# Exponential flux between two nodes when the lattice temperature is linear

**Goal.** Two neighbouring mesh nodes carry known electron densities, potentials and temperatures. The task is to find the electron current density between them by solving the transport equation inside the cell.

Cover the text below each **Predict** prompt, write down your answer, then read on.

## 1. Premises and conventions

The nodes are $x_i=0$ and $x_{i+1}=h$, with $h>0$. Differences run from left to right:

$$\Delta\psi=\psi_{i+1}-\psi_i,\qquad \Delta T=T_{i+1}-T_i .$$

Here $\psi$ is the electrostatic potential, $T>0$ the absolute temperature, $n$ the electron density, $\mu>0$ the electron mobility, $q>0$ the elementary charge and $k_B$ the Boltzmann constant. $J$ is the conventional electric current density carried by electrons, positive along $+x$.

The derivation uses four premises.

1. The current obeys
$$J=\mu\left[k_B\frac{d(nT)}{dx}-q\,n\frac{d\psi}{dx}\right].$$
2. $\mu$ is constant in the cell.
3. $\psi$ and $T$ are linear in the cell, so $\psi'=\Delta\psi/h$ and $T'=\Delta T/h$.
4. $J$ is constant in the cell. In steady state this means that net recombination is assigned to the nodes and not to the space between them.

The answer will be written with the Bernoulli function

$$B(s)=\frac{s}{e^{s}-1},\qquad B(0)=1 .$$

The value at zero is the limit of the quotient, because $e^s-1=s+O(s^2)$.

## 2. Collect the terms in $n$

**Predict.** Expand $d(nT)/dx$. Which terms are proportional to $n$ itself, and do their coefficients depend on $x$?

The product rule gives

$$\frac{J}{\mu k_B}=T\frac{dn}{dx}+n\left(\frac{dT}{dx}-\frac{q}{k_B}\frac{d\psi}{dx}\right).$$

Both gradients in the bracket are constant by premise 3. Define

$$j=\frac{J}{\mu k_B},\qquad g=\frac1h\left(\frac{q\Delta\psi}{k_B}-\Delta T\right).$$

Both $j$ and $g$ are constants, and the equation becomes

$$T(x)\frac{dn}{dx}-g\,n=j. \tag{1}$$

The temperature gradient therefore acts like a change of the potential difference: $q\Delta\psi/k_B$ is replaced by $q\Delta\psi/k_B-\Delta T$. The remaining dependence on $x$ sits in the factor $T(x)$ before the derivative.

## 3. Choose a coordinate that absorbs $T(x)$

**Predict.** Which new coordinate $\xi(x)$ turns $T\,dn/dx$ into a plain derivative $dn/d\xi$?

The chain rule gives $dn/dx=(dn/d\xi)(d\xi/dx)$. The factor $T$ cancels if $d\xi/dx=1/T$. Take

$$\xi(x)=\int_0^x\frac{dx'}{T(x')} .$$

Since $T>0$, $\xi$ increases with $x$ and the change of coordinate is one-to-one. Equation (1) becomes

$$\frac{dn}{d\xi}-g\,n=j, \tag{2}$$

a linear equation with constant coefficients.

The cell has a length in the new coordinate. For $\Delta T\neq0$, substitute $\tau=T_i+\Delta T\,x/h$ as the integration variable, so that $dx=(h/\Delta T)\,d\tau$:

$$\xi(h)=\frac{h}{\Delta T}\int_{T_i}^{T_{i+1}}\frac{d\tau}{\tau}
=\frac{h}{\Delta T}\ln\frac{T_{i+1}}{T_i}.$$

Define the mean temperature $T_m$ by $\xi(h)=h/T_m$. Then

$$T_m=\frac{\Delta T}{\ln(T_{i+1}/T_i)} . \tag{3}$$

**Predict.** Can $T_m$ be negative when the right node is colder?

No. Numerator and denominator of (3) then change sign together. The definition says more:

$$\frac1{T_m}=\frac1h\int_0^h\frac{dx}{T(x)},$$

so $1/T_m$ is the spatial average of $1/T$, and $T_m$ lies between the two nodal temperatures. When $\Delta T\to0$, both nodal temperatures approach the same $T$, and hence $T_m\to T$. This limit defines $T_m$ for an isothermal cell.

## 4. Solve across the cell

**Predict.** What multiplier makes the left side of (2) a single derivative?

Multiply by $e^{-g\xi}$:

$$\frac{d}{d\xi}\left(n e^{-g\xi}\right)=j\,e^{-g\xi}.$$

Integrate from $\xi=0$, where $n=n_i$, to $\xi=h/T_m$, where $n=n_{i+1}$. At the right end, $g\xi$ equals the dimensionless number

$$s=\frac{gh}{T_m}=\frac{q\Delta\psi/k_B-\Delta T}{T_m}. \tag{4}$$

With $\xi=(h/T_m)u$, the integral on the right is

$$\int_0^{h/T_m}e^{-g\xi}\,d\xi=\frac{h}{T_m}\int_0^1e^{-su}\,du
=\frac{h}{T_m}\,\frac{1-e^{-s}}{s}\qquad(s\neq0).$$

Hence

$$n_{i+1}e^{-s}-n_i=j\,\frac{h}{T_m}\,\frac{1-e^{-s}}{s}. \tag{5}$$

**Predict.** Solve (5) for $j$. Which node receives $B(s)$, and which receives $B(-s)$?

Solving gives

$$j=\frac{T_m}{h}\left[\frac{s\,e^{-s}}{1-e^{-s}}\,n_{i+1}-\frac{s}{1-e^{-s}}\,n_i\right].$$

Multiply numerator and denominator of the first fraction by $e^s$: it is $s/(e^s-1)=B(s)$. The second fraction is

$$\frac{s}{1-e^{-s}}=\frac{-s}{e^{-s}-1}=B(-s).$$

Since $J=\mu k_Bj$, the result is

$$\boxed{J=\frac{\mu k_BT_m}{h}\left[B(s)\,n_{i+1}-B(-s)\,n_i\right]} \tag{6}$$

with $T_m$ from (3) and $s$ from (4).

For $s=0$, the integral of $e^{-su}$ equals 1, and (5) is replaced by $n_{i+1}-n_i=jh/T_m$. This agrees with (6) because $B(0)=1$. The formula therefore covers every real $\Delta\psi$ and every pair of positive nodal temperatures.

## 5. Test the formula on simple cases

**Predict.** Set $\Delta T=0$. What are the two parameters of the formula?

They become $T_m=T$ and $s=q\Delta\psi/(k_BT)$. Equation (6) is then the isothermal Scharfetter–Gummel flux.

**Predict.** Let both nodes have the same density $n$. What current should the original equation give?

A uniform density solves (1) with $j=-gn$, so

$$J=\frac{\mu n}{h}\left(k_B\Delta T-q\Delta\psi\right).$$

Formula (6) must agree. From the definition,

$$B(s)-B(-s)=\frac{s}{e^s-1}-\frac{s\,e^s}{e^s-1}=-s .$$

The bracket in (6) is thus $-sn$, and $T_ms=gh$ restores the same current. This case checks the sign of $\Delta T$ in $s$: with no potential difference and equal densities, the electron current points toward the hotter node. The electrons themselves move toward the colder one.

**Predict.** What density ratio stops the current?

Set $J=0$ in (6) and use $B(-s)=e^sB(s)$:

$$\frac{n_{i+1}}{n_i}=e^s .$$

The original equation gives the same ratio. At $J=0$ it reads $d\ln(nT)/dx=q\psi'/(k_BT)$, whose integral is

$$\frac{n_{i+1}T_{i+1}}{n_iT_i}=\exp\left(\frac{q\Delta\psi}{k_BT_m}\right).$$

Equation (3) implies $T_i/T_{i+1}=e^{-\Delta T/T_m}$. Moving the temperatures to the right therefore produces $e^s$.

## 6. Recover the density inside the cell

**Predict.** Equation (2) has constant coefficients. What form must $n(\xi)$ take when $g\neq0$?

It is a constant plus a multiple of $e^{g\xi}$. Let

$$\theta(x)=\frac{\ln[T(x)/T_i]}{\ln(T_{i+1}/T_i)},$$

which runs from 0 to 1. Then $g\xi=s\theta$, and matching the nodal densities gives

$$n(x)=n_i+(n_{i+1}-n_i)\frac{e^{s\theta(x)}-1}{e^s-1}. \tag{7}$$

In the limit $\Delta T\to0$, $\theta$ becomes $x/h$. In the limit $s\to0$, the fraction becomes $\theta$.

The fraction in (7) increases from 0 to 1 for either sign of $s$. The density inside the cell thus stays between the two nodal densities, and positive nodal densities imply a positive density throughout the cell.

## 7. Put the flux into the continuity equation

In steady state, electrons obey $dJ/dx=qU$, where $U$ is the net recombination rate per volume. Take a uniform mesh and the same mobility in both cells next to node $i$. Label quantities of the right cell with $+$ and those of the left cell with $-$. The difference of the two fluxes, divided by $h$, gives

$$\frac{\mu k_B}{h^2}\Big[T_m^+B(s^+)n_{i+1}-\big(T_m^+B(-s^+)+T_m^-B(s^-)\big)n_i+T_m^-B(-s^-)n_{i-1}\Big]=qU_i .$$

**Predict.** Can a large potential difference reverse the sign of a neighbour's coefficient?

No. For $s\neq0$, the numbers $s$ and $e^s-1$ have the same sign, so $B(s)>0$; also $B(0)=1$. Both neighbour coefficients are positive.

Compare this with a central difference, in which $nT$ is differenced and the density in the drift term is the average of its nodal values:

$$J_c=\frac{\mu}{h}\left[k_B(T_{i+1}n_{i+1}-T_in_i)-q\Delta\psi\,\frac{n_i+n_{i+1}}2\right].$$

Its coefficient of $n_{i+1}$ is $(\mu/h)(k_BT_{i+1}-q\Delta\psi/2)$. This is negative when $q\Delta\psi>2k_BT_{i+1}$. The exponential flux keeps the positive sign there.

## 8. Numerical illustration: an IGBT cell under short circuit

Consider a model cell in the drift region of a silicon IGBT under short circuit. The $x$ axis points from the emitter side to the collector side. The cell conditions are prescribed, while the mobility and the two densities are assumed model parameters.

| Quantity | Value | Status |
|---|---:|---|
| Cell length $h$ | 2 µm | prescribed |
| Left temperature $T_i$ | 500 K | prescribed |
| Right temperature $T_{i+1}$ | 540 K | prescribed |
| Potential difference $\Delta\psi$ | 0.1 V | prescribed |
| Mobility $\mu$ | 400 cm²/(V s) | assumed |
| Left density $n_i$ | 1.2 × 10¹⁶ cm⁻³ | assumed |
| Right density $n_{i+1}$ | 10¹⁶ cm⁻³ | assumed |

**Predict.** The potential rises to the right and the density falls to the right. What sign will $J$ have?

Drift and the density gradient both drive electrons to the right, which gives a negative conventional current. The temperature gradient contributes with the opposite sign. The calculation decides the sum.

**Step 1: mean temperature.** Equation (3) gives $T_m=$ 519.74 K.

**Step 2: exponent.** The potential difference expressed as a temperature is $q\Delta\psi/k_B=$ 1160.5 K. Subtracting $\Delta T=$ 40 K and dividing by $T_m$ gives $s=$ 2.156.

**Step 3: weights.** The Bernoulli values are $B(s)=$ 0.2824 and $B(-s)=$ 2.438.

**Step 4: current density.** Equation (6) gives

$J=$ −379.4 A/cm².

The negative sign means that electrons move toward the collector side.

**Check by another route.** Use $w=nT$ as the unknown, without the coordinate $\xi$. The original equation is

$$\frac{dw}{dx}-\frac{q\Delta\psi}{k_Bh}\frac{w}{T}=j .$$

With $p=q\Delta\psi/(k_B\Delta T)$, its integrating factor is $(T/T_i)^{-p}$. Integration over the cell gives

$$J=\frac{\mu k_B}{h}\,
\frac{n_{i+1}T_{i+1}(T_{i+1}/T_i)^{-p}-n_iT_i}
{\displaystyle\int_0^1\left(1+\frac{\Delta T}{T_i}y\right)^{-p}dy}.$$

Numerical integration of the denominator yields −379.4 A/cm², in agreement with Step 4.

**Predict.** Suppose the cell were treated as isothermal at the arithmetic mean of its nodal temperatures. Would the magnitude of the current rise or fall?

The isothermal flux is −392.2 A/cm². Its magnitude is larger by 3.4 percent of the magnitude from (6). The isothermal treatment drops the term $\mu k_Bn\,dT/dx$, which is positive here and opposes the negative current.

**Check the neighbour's weight.** In units of $\mu k_B/h$, the coefficient of $n_{i+1}$ is 147 K in the exponential flux and −40.2 K in the central difference. The prescribed potential difference exceeds $2k_BT_{i+1}/q$, so the central coefficient has changed sign while the exponential one remains positive.

The coefficient of $n_{i+1}$, in units of $\mu k_B/h$, is plotted against $\Delta\psi$ for both fluxes, with the nodal temperatures held at 500 K and 540 K. The central coefficient falls along a straight line and crosses zero at $\Delta\psi=2k_BT_{i+1}/q=$ 0.0931 V, while the exponential one flattens out and stays positive.

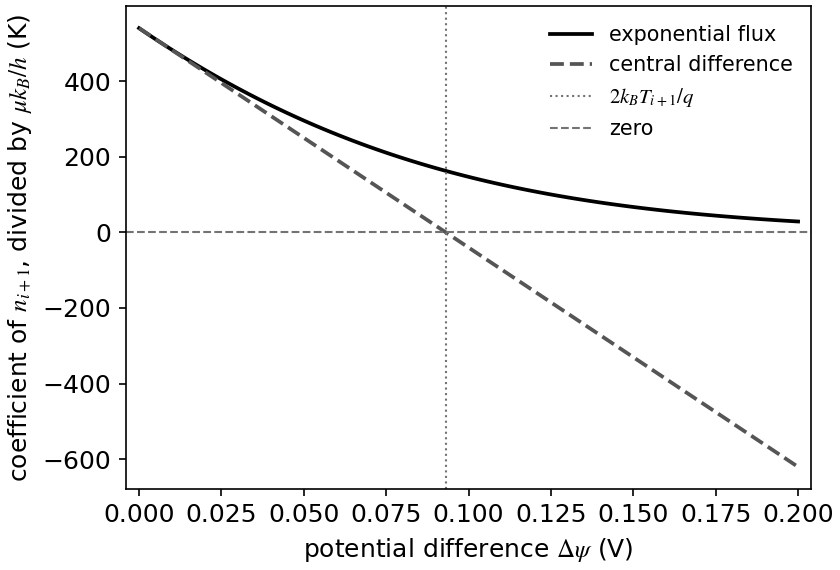

For this model cell, the current density from the exponential flux is therefore **−379.4 A/cm²**.